# Wigner–Seitz rules and the width of a narrow $l$ band

Under the premises below, a band of angular momentum $l$ has its bottom, centre and top at the energies where the logarithmic derivative of the radial function on the atomic sphere equals $0$, $-l-1$ and $\infty$. Its width is $W=2(2l+1)^2\Delta/l$, where the energy $\Delta$ is fixed by the amplitude of the radial function at the surface of the sphere.

## 1. Conventions and premises

Independent, non-relativistic electrons of mass $m_e$ move in a real local potential $V$ with the periodicity of a Bravais lattice. The lattice vectors are $\mathbf T$, and each cell has volume $\Omega$ and holds one atom. We write $\lambda=\hbar^2/2m_e$, so that $\lambda=1$ in Rydberg atomic units. The spherical harmonics $Y_{lm}$ are real and orthonormal on the unit sphere.

1. **Atomic sphere.** The Wigner–Seitz cell is replaced by a sphere of radius $S$, with $4\pi S^3/3=\Omega$ and $S$ smaller than the shortest lattice vector. Inside it $V$ is spherical and no more singular than $1/r$. The overlap of neighbouring spheres is ignored.
2. **One channel.** We keep a single $l\ge2$ and a single number of radial nodes. Coupling to other values of $l$ is dropped.
3. **Zero kinetic energy outside.** Beyond its own sphere, an orbital is continued as a solution of Laplace's equation.
4. **Edges.** The lower and upper bounds of Section 3, evaluated for the sphere, are taken as the band edges.
5. **Narrow band.** Across the band, the potential function $P(E)$ of Section 4 is replaced by its tangent at the band centre.

The radial function $R_l(E,r)$, written $R$ from here on, is the regular solution of

$$-\frac{\lambda}{r^2}\left(r^2R'\right)'+\left[V(r)+\frac{\lambda\,l(l+1)}{r^2}\right]R=ER, \tag{1}$$

where a prime means $\partial/\partial r$. It exists at every energy, because no condition is imposed at $S$. We take it positive near the origin and normalised in the sphere, and define its logarithmic derivative $D$:

$$\int_0^S R^2r^2\,dr=1,\qquad D(E)=\frac{S\,R'(E,S)}{R(E,S)}. \tag{2}$$

## 2. The logarithmic derivative falls with energy

Let $R_1$ and $R_2$ solve (1) at energies $E_1$ and $E_2$. Multiply the equation for $R_1$ by $r^2R_2$, multiply the equation for $R_2$ by $r^2R_1$, and subtract. The potential and centrifugal terms cancel, leaving

$$(E_1-E_2)\,r^2R_1R_2=-\lambda\left[r^2\left(R_2R_1'-R_1R_2'\right)\right]'.$$

Integrate from $0$ to $S$. The lower limit contributes nothing, since both functions behave as $r^l$ there. With (2),

$$(E_1-E_2)\int_0^S R_1R_2\,r^2dr=-\lambda S\,R_1(S)R_2(S)\left[D(E_1)-D(E_2)\right]. \tag{3}$$

Divide by $E_1-E_2$ and let the two energies merge. The integral tends to one, so

$$\frac{dD}{dE}=-\frac{1}{\lambda S\,R(E,S)^2}<0. \tag{4}$$

The value and slope of a nonzero solution of (1) cannot vanish together at $S$. Hence $D$ has a pole at each energy where $R(E,S)=0$, and by (4) it falls from $+\infty$ to $-\infty$ between successive poles. We call such an interval a *branch*; the lowest branch begins at $E=-\infty$. By Sturm's oscillation theorem the number of nodes inside the sphere is constant on a branch and rises by one from each branch to the next. Premise 2 therefore selects one branch, on which $D$ takes each real value once.

## 3. The bottom and the top

In the polyhedral Wigner–Seitz cell, Bloch's theorem relates points $\mathbf r$ and $\mathbf r+\mathbf T$ on opposite faces:

$$\psi(\mathbf r+\mathbf T)=e^{i\mathbf k\cdot\mathbf T}\psi(\mathbf r),\qquad \partial_n\psi(\mathbf r+\mathbf T)=-e^{i\mathbf k\cdot\mathbf T}\partial_n\psi(\mathbf r). \tag{5}$$

Here $\partial_n$ is the outward normal derivative, and the minus sign arises because the two normals are opposite. The band energies $E_j(\mathbf k)$ are the stationary values of

$$\mathcal E[\psi]=\frac{\int_{\rm cell}\left(\lambda|\nabla\psi|^2+V|\psi|^2\right)d^3r}{\int_{\rm cell}|\psi|^2\,d^3r}$$

among functions that obey the first condition in (5). The second condition follows from the vanishing of the surface term in the variation.

Now change the class of trial functions. If they are unrestricted on the surface, the surface term forces $\partial_n\psi=0$, and the stationary values are the Neumann levels $E_j^{\rm N}$. If they must vanish on the surface, the stationary values are the Dirichlet levels $E_j^{\rm D}$.

A function that vanishes on the surface obeys the first condition in (5) for every $\mathbf k$. The Dirichlet class thus lies inside the Bloch class, which lies inside the unrestricted class. By the min–max principle, enlarging the class cannot raise the $j$th level, so

$$E_j^{\rm N}\le E_j(\mathbf k)\le E_j^{\rm D}.$$

For the sphere, both boundary problems separate into functions $R\,Y_{lm}$, and each level of angular momentum $l$ is $(2l+1)$-fold degenerate. The Neumann condition becomes $R'(E,S)=0$ and the Dirichlet condition becomes $R(E,S)=0$. Premise 4 then gives the **Wigner–Seitz rules** for the bottom $E_B$ and the top $E_T$:

$$D(E_B)=0,\qquad D(E_T)=\infty. \tag{6}$$

The top is the pole that ends the branch, so $D\to-\infty$ as $E$ approaches $E_T$ from below.

The two conditions describe bonding and antibonding across a face. Apply (5) to $\psi=R\,Y_{lm}$ at the face centres $\pm\mathbf T/2$, with their distance from the atom replaced by $S$ and with $Y_{lm}\ne0$ in that direction. The function has parity $(-1)^l$, so with $\eta=(-1)^le^{i\mathbf k\cdot\mathbf T}$ the conditions read

$$(1-\eta)\,R(E,S)=0,\qquad(1+\eta)\,R'(E,S)=0.$$

For $\eta=1$ the facing lobes of the two atoms have the same sign, and the slope vanishes between them. For $\eta=-1$ they have opposite signs, and there is a node.

## 4. The potential function and the centre

### Matching to Laplace's equation

The solutions of Laplace's equation with angular momentum $l$ have radial parts $r^l$ and $r^{-l-1}$. Match $a\,(r/S)^l+b\,(S/r)^{l+1}$ to $R$ in value and slope at $S$:

$$a+b=R(E,S),\qquad la-(l+1)b=D\,R(E,S).$$

Solving for the two amplitudes gives

$$a=\frac{D+l+1}{2l+1}\,R(E,S),\qquad b=\frac{l-D}{2l+1}\,R(E,S). \tag{7}$$

The *potential function* is defined as their ratio, scaled by $-2(2l+1)$:

$$P(E)=-2(2l+1)\frac{a}{b}=2(2l+1)\,\frac{D+l+1}{D-l}. \tag{8}$$

Its derivative is $dP/dD=-2(2l+1)^2/(D-l)^2$, which is negative, so by (4) $P$ rises with energy. Its pole at $D=l$ lies outside the range $D\le0$ that the band occupies. Thus $P$ stays finite from $E_B$ to $E_T$, although $D$ diverges at the top.

### Tail cancellation

Subtracting the growing solution both inside and outside the sphere gives an orbital that decays and is continuous in value and slope:

$$\chi_m(\mathbf r)=Y_{lm}(\hat{\mathbf r})\times\begin{cases}R(E,r)-a\,(r/S)^l,& r\le S,\\ b\,(S/r)^{l+1},& r\ge S.\end{cases}$$

Form the Bloch sum $\psi=\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}\sum_m c_m\chi_m(\mathbf r-\mathbf T)$. Inside the sphere at the origin, the tails of the other sites are regular solutions of Laplace's equation, so they can be expanded in the solid harmonics $\mathcal Y_{lm}(\mathbf r)=r^lY_{lm}(\hat{\mathbf r})$. This expansion defines the *structure matrix* $M(\mathbf k)$:

$$\sum_{\mathbf T\ne0}e^{i\mathbf k\cdot\mathbf T}\,\frac{S^{l+1}\,\mathcal Y_{lm}(\mathbf r-\mathbf T)}{|\mathbf r-\mathbf T|^{2l+1}}=-\sum_{m'}\frac{\mathcal Y_{lm'}(\mathbf r)\,M_{m'm}(\mathbf k)}{2(2l+1)\,S^l}+\dots \tag{9}$$

The dots stand for other angular momenta, which premise 2 drops.

The terms $R\,Y_{lm}$ already solve the Schrödinger equation in the sphere. The Bloch sum is therefore a solution if the terms proportional to $(r/S)^l$ cancel:

$$-a\,c_{m'}-\frac{b}{2(2l+1)}\sum_m M_{m'm}c_m=0.$$

Multiplying by $2(2l+1)/b$ and using (8) turns this into an eigenvalue problem:

$$\sum_m M_{m'm}(\mathbf k)\,c_m=P(E)\,c_{m'}. \tag{10}$$

The $2l+1$ band energies at $\mathbf k$ solve $P(E)=\sigma_j(\mathbf k)$, where the $\sigma_j$ are the eigenvalues of $M$.

### The structure matrix has zero trace

Hobson's theorem for solid harmonics supplies two identities:

$$\mathcal Y_{lm}(\nabla)\frac1r=(-1)^l(2l-1)!!\,\frac{\mathcal Y_{lm}(\mathbf r)}{r^{2l+1}},\qquad \mathcal Y_{lm'}(\nabla)\,\mathcal Y_{l''m''}\Big|_{\mathbf r=0}=\frac{(2l+1)!!}{4\pi}\,\delta_{ll''}\delta_{m'm''}.$$

The first writes each tail in (9) as a derivative of $1/|\mathbf r-\mathbf T|$. The second shows that applying $\mathcal Y_{lm'}(\nabla)$ at the origin picks out one coefficient of the expansion. Together they give

$$M_{m'm}(\mathbf k)=\frac{(-1)^{l+1}\,8\pi\,S^{2l+1}}{[(2l-1)!!]^2}\sum_{\mathbf T\ne0}e^{i\mathbf k\cdot\mathbf T}\left[\mathcal Y_{lm'}(\nabla)\,\mathcal Y_{lm}(\nabla)\frac1r\right]_{\mathbf r=\mathbf T}. \tag{11}$$

The bracket falls as $|\mathbf T|^{-2l-1}$, so the sum converges absolutely for $l\ge2$. The bracket is also real, even in $\mathbf T$ and symmetric in $m$ and $m'$, so $M$ is real and symmetric and the $\sigma_j$ are real. 

The addition theorem gives $\sum_m\mathcal Y_{lm}(\mathbf r)^2=(2l+1)\,r^{2l}/4\pi$. In the trace of (11) the operator is therefore proportional to $(\nabla^2)^l$, which annihilates $1/r$ away from the origin. Hence

$$\sum_j\sigma_j(\mathbf k)=0\quad\text{for every }\mathbf k.$$

The values of $P$ on the band thus average to zero, and we define the **band centre** $C$ by $P(C)=0$. By (8),

$$D(C)=-l-1. \tag{12}$$

At this energy $a=0$, and the radial function joins smoothly onto a pure decaying tail. Since $D$ falls through $0$, $-l-1$ and $-\infty$ in that order, $E_B<C<E_T$.

## 5. Linearising the potential function

Put $E_1=E$ and $E_2=C$ in (3), and call the overlap integral $O(E)=\int_0^S R(E,r)R(C,r)\,r^2dr$. Using (12), then (7), then (8),

$$(E-C)\,O(E)=-\lambda S\,R(C,S)\,(2l+1)\,a(E)=\tfrac12\lambda S\,R(C,S)\,b(E)\,P(E).$$

Equation (7) also gives $b(C)=R(C,S)$. Solving for $P$,

$$P(E)=\frac{E-C}{\Delta}\,g(E),\qquad g(E)=O(E)\,\frac{b(C)}{b(E)}, \tag{13}$$

where

$$\Delta=\frac{\lambda S\,R(C,S)^2}{2}=\frac{\lambda}{\mu S^2},\qquad \mu=\frac{2}{S^3R(C,S)^2}. \tag{14}$$

The dimensionless number $\mu$ is called the band mass, since $\Delta=\hbar^2/(2\mu m_eS^2)$. In Rydberg atomic units (14) reads $\Delta=SR(C,S)^2/2=1/(\mu S^2)$.

Because $g(C)=1$, the slope of $P$ at the centre is $1/\Delta$. Premise 5 therefore amounts to setting $g=1$ across the band:

$$P(E)=\frac{E-C}{\Delta}. \tag{15}$$

By (13), this holds to the extent that the overlap $O(E)$ stays at one and the tail amplitude $b(E)$ stays constant. Equation (10) now gives $E_j(\mathbf k)=C+\Delta\,\sigma_j(\mathbf k)$, so $C$ is the mean of the $2l+1$ band energies at every $\mathbf k$.

## 6. The width

Inserting the rules (6) into (8) gives the potential function at the two edges:

$$P(E_B)=-\frac{2(2l+1)(l+1)}{l},\qquad P(E_T)=2(2l+1).$$

The linear form (15) converts these values into energies:

$$E_B=C-\frac{2(2l+1)(l+1)}{l}\,\Delta,\qquad E_T=C+2(2l+1)\,\Delta. \tag{16}$$

Their difference is $2(2l+1)\Delta\,[1+(l+1)/l]$. Under premises 1 to 5 the width is therefore

$$\boxed{W=E_T-E_B=\frac{2(2l+1)^2}{l}\,\Delta=\frac{2(2l+1)^2}{l}\,\frac{\lambda}{\mu S^2}} \tag{17}$$

The centre divides the band in the ratio $(l+1):l$, with the larger part below it. For a $d$ band,

$$E_B=C-15\Delta,\qquad E_T=C+10\Delta,\qquad W=25\Delta=\frac{25\,\lambda}{\mu S^2},$$

which is $25/(\mu S^2)$ in Rydberg atomic units. The structure matrix does not appear in (17), because the edges are set by premise 4 rather than by the extreme values of $\sigma_j(\mathbf k)$.

## 7. Dependence on the sphere radius

To vary $S$ we add a sixth premise, that of a **fixed resonance**. The potential does not change with $S$ and equals a constant $V_0$ beyond a radius $r_0\le S$. At the energy $V_0$ the regular solution $u(r)$ on the chosen branch is purely decaying outside $r_0$:

$$u(r)=A\,r^{-l-1}\qquad(r\ge r_0).$$

This function has $D=-l-1$ at every $S\ge r_0$, so by (12) the centre stays at $C=V_0$.

Normalise $u$ over all space, so that $A$ is independent of $S$. Its weight inside the sphere is

$$N(S)=1-\int_S^\infty A^2r^{-2l}\,dr=1-\frac{A^2}{(2l-1)\,S^{2l-1}}.$$

The sphere-normalised function is $R(C,r)=u(r)/\sqrt{N}$, and (14) becomes

$$\Delta=\frac{\lambda A^2}{2N(S)}\,S^{-(2l+1)},\qquad \mu=\frac{2N(S)\,S^{2l-1}}{A^2}. \tag{18}$$

Since $dN/dS=S^2u(S)^2$, we have $d\ln N/d\ln S=S^3R(C,S)^2=2/\mu$. The width is proportional to $\Delta$, so

$$\frac{d\ln W}{d\ln S}=-(2l+1)-\frac{2}{\mu}. \tag{19}$$

As the weight outside the sphere goes to zero, $N\to1$ and $\mu\to\infty$. In that limit $W\propto S^{-(2l+1)}$, which is $S^{-5}$ for a $d$ band.

## 8. Illustration: a model of the Mo 4d band

We model the $4d$ band of bcc molybdenum by a spherical square well, with $V=-U$ for $r<r_0$ and $V=0$ beyond. The assumed parameters are the sphere radius $S$ = 1.55 Å and the well radius $r_0$ = 1.1 Å. All results below belong to this model.

**Depth of the well.** We choose $U$ to place a $4d$ resonance, meaning $l=2$ with one radial node, at $C=0$. Inside the well $u\propto j_2(zr/r_0)$, where $j_n$ is a spherical Bessel function and $z=r_0\sqrt{U/\lambda}$. The recurrence relation gives the logarithmic derivative at $r_0$ as $zj_1(z)/j_2(z)-3$. Matching to $r^{-3}$ requires this to equal $-3$, so $j_1(z)=0$.

The second positive root, $z$ = 7.725, lies between the first two zeros of $j_2$ and so gives one node. With $\lambda$ = 3.81 eV Å², the depth is $U$ = 188 eV.

**Normalisation.** The weight inside the well follows from

$$\int_0^{r_0}j_2(zr/r_0)^2\,r^2dr=\tfrac12r_0^3\left[j_2(z)^2-j_1(z)j_3(z)\right].$$

With $j_1(z)=0$ and $u(r_0)=A/r_0^3$, this weight is $A^2/(2r_0^3)$. The tail beyond $r_0$ carries $A^2/(3r_0^3)$. The two add to one, so $A^2=6r_0^3/5$, and (18) gives

$$N=1-\frac25\left(\frac{r_0}{S}\right)^3,\qquad \mu=\frac53\left(\frac{S}{r_0}\right)^3-\frac23.$$

**Edges and width.** The rows marked "linear" in the table come from (16) and (17). The rows marked "direct" solve the rules (6) numerically, without premise 5. For these, the solution inside the well is $j_2(qr)$ with $q=\sqrt{(E+U)/\lambda}$. It is matched in value and slope at $r_0$ to the two free $l=2$ solutions, which are spherical Bessel functions for $E>0$ and modified ones for $E<0$. The last column keeps the same well and doubles the sphere radius.

| Quantity | $S$ = 1.55 Å | $S$ = 3.10 Å |
|---|---|---|
| $N$ | 0.857 | 0.982 |
| $\mu$ | 4.00 | 36.6 |
| $\Delta$ (eV) | 0.397 | 0.0108 |
| $E_B-C$, linear (eV) | −5.95 | −0.162 |
| $E_B-C$, direct (eV) | −4.05 | −0.150 |
| $E_T-C$, linear (eV) | 3.97 | 0.108 |
| $E_T-C$, direct (eV) | 5.35 | 0.113 |
| $W$, linear (eV) | 9.92 | 0.271 |
| $W$, direct (eV) | 9.40 | 0.263 |

At the assumed radius, the factor $g$ of (13) is 1.47 at the direct bottom and 0.742 at the direct top. Both direct edges lie above their linear values, so the two shifts partly cancel in the width. The direct width is 5.3 % smaller than the linear width of 9.92 eV.

At the doubled radius the two values of $g$ are 1.08 and 0.960, each closer to one. Doubling the radius divides the linear width by 36.7, which is $2^5$ times the ratio of the two weights $N$, as (18) requires.

The sphere radius $S$ is varied continuously in the figure, which shows the linear and direct band edges for the fixed well with $r_0$ = 1.1 Å and $U$ = 188 eV. The band narrows steeply about its centre as $S$ grows, with the linear edges always at $C-15\Delta$ and $C+10\Delta$. Both direct edges lie above the linear ones and approach them as the band narrows, so premise 5 improves with increasing radius.

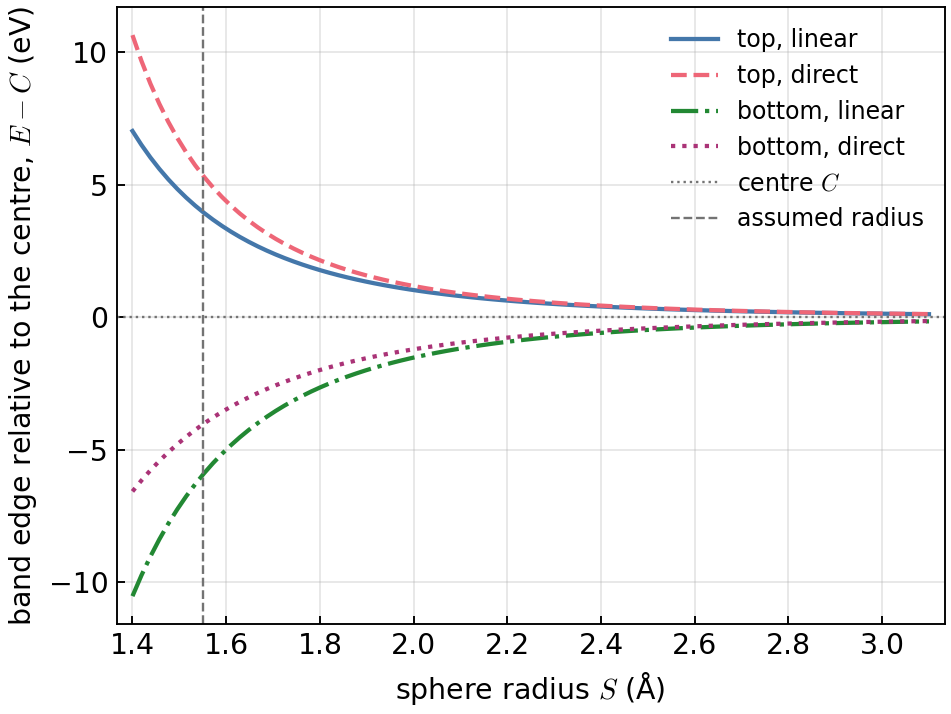

**Response to pressure and temperature.** At the assumed radius, (19) gives $d\ln W/d\ln S$ = −5.50. We let $S$ follow the lattice of molybdenum while the well stays fixed.

A hydrostatic pressure $p$ strains a cubic crystal equally along its three axes, with $d\ln S/dp=-1/(C_{11}+2C_{12})$ in linear elasticity. The compiled room-temperature elastic constants listed by Blaschke are $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa. With them, the linear width of the model grows under pressure at 70 meV/GPa.

On heating, $\ln S$ rises at a rate equal to the linear expansion coefficient, whose compiled value at 293 K is 4.8 ppm/K (Kaye and Laby Online, NPL). Through this expansion the linear width of the model changes by −0.26 meV/K.